# Reading the correlation energy from a titration curve

Isolated hydrogen in a semiconductor can be H⁺, H⁰ or H⁻. Its effective correlation energy $U$ is the cost of turning two separated H⁰ into H⁺ and H⁻. Doping titrates the hydrogen, and the curve's shape carries $U$.

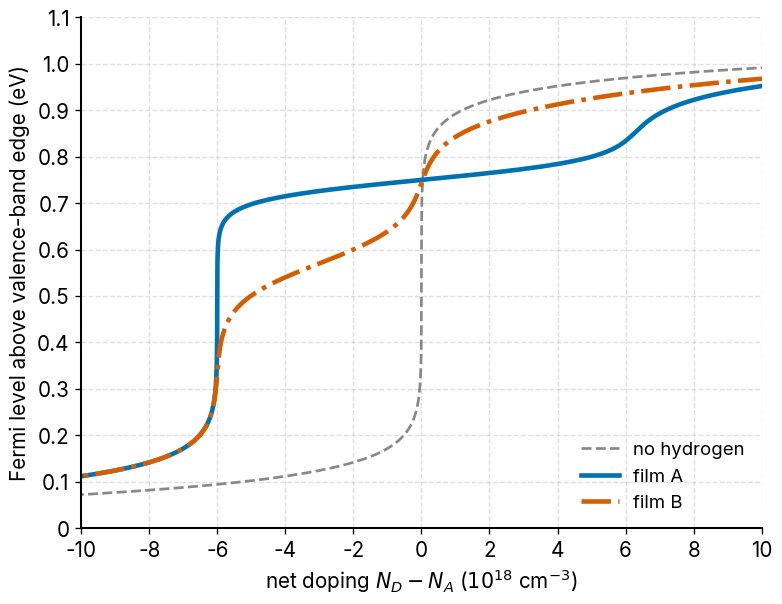

The curves follow from charge neutrality in a model silicon-like film at 500 K ($kT = 0.043$ eV), with fully ionized dopants. Films A and B hold the same density $N_\mathrm{H}$ of isolated hydrogen and differ only in $U$. Pairing with dopants and formation of H₂, which would remove much of the isolated hydrogen in real silicon, are left out.

Where free carriers are few, neutrality reads

$$N_D - N_A = N_- - N_+ ,$$

with $N_\pm$ the densities of H$^\pm$. The steep rise shared by the blue and orange curves on the left therefore marks the doping at which all hydrogen is H⁺, and its position gives $N_\mathrm{H}$. All three curves cross where hydrogen has no net charge. This fixes the level at which H⁺ and H⁻ have equal energy, $\varepsilon(+/-) \approx 0.75$ eV.

**Film B.** The orange curve has a second steep rise at zero doping. One charge state has been used up there before the next begins to fill: the hydrogen is almost all H⁰. Halfway between the two rises, H⁺ and H⁰ are equally abundant. Read the orange curve at that doping: the Fermi level is about 0.57 eV. Since H⁰ has two spin states, equal abundance occurs $kT\ln 2 = 0.03$ eV below the level $\varepsilon(+/0)$ at which the two energies are equal. Hence $\varepsilon(+/0) \approx 0.60$ eV. The level $\varepsilon(+/-)$ lies $U/2$ above it, so

$$U \approx 2(0.75 - 0.60) = 0.30\ \text{eV}.$$

**Film A.** The blue curve passes through zero doping without a step, so no neutral stage separates the ions. Take the same halfway doping, $-N_\mathrm{H}/2$. If H⁰ is absent, neutrality requires $N_+ : N_- = 3 : 1$, and the Fermi level lies $\tfrac12 kT\ln 3 = 0.02$ eV below $\varepsilon(+/-)$. For $U = 0$, the ratio H⁺ : H⁰ : H⁻ would be $9:6:1$, and the distance would double to $kT\ln 3 = 0.05$ eV. The blue curve agrees with the smaller distance: $U$ is negative.

Its size is another matter. $U$ affects the curve only through the neutral atoms, and once these are rare the shape stops changing. Film A was calculated with $U = -0.40$ eV; at $-0.80$ eV the blue line would look the same. A titration curve thus measures a positive $U$ several times larger than $kT$, but only sets an upper bound on a strongly negative one. Its magnitude can be found out of equilibrium, where carrier capture and emission give access to $\varepsilon(+/0)$ and the corresponding H⁰/H⁻ level $\varepsilon(0/-)$ separately: $U$ is the second minus the first.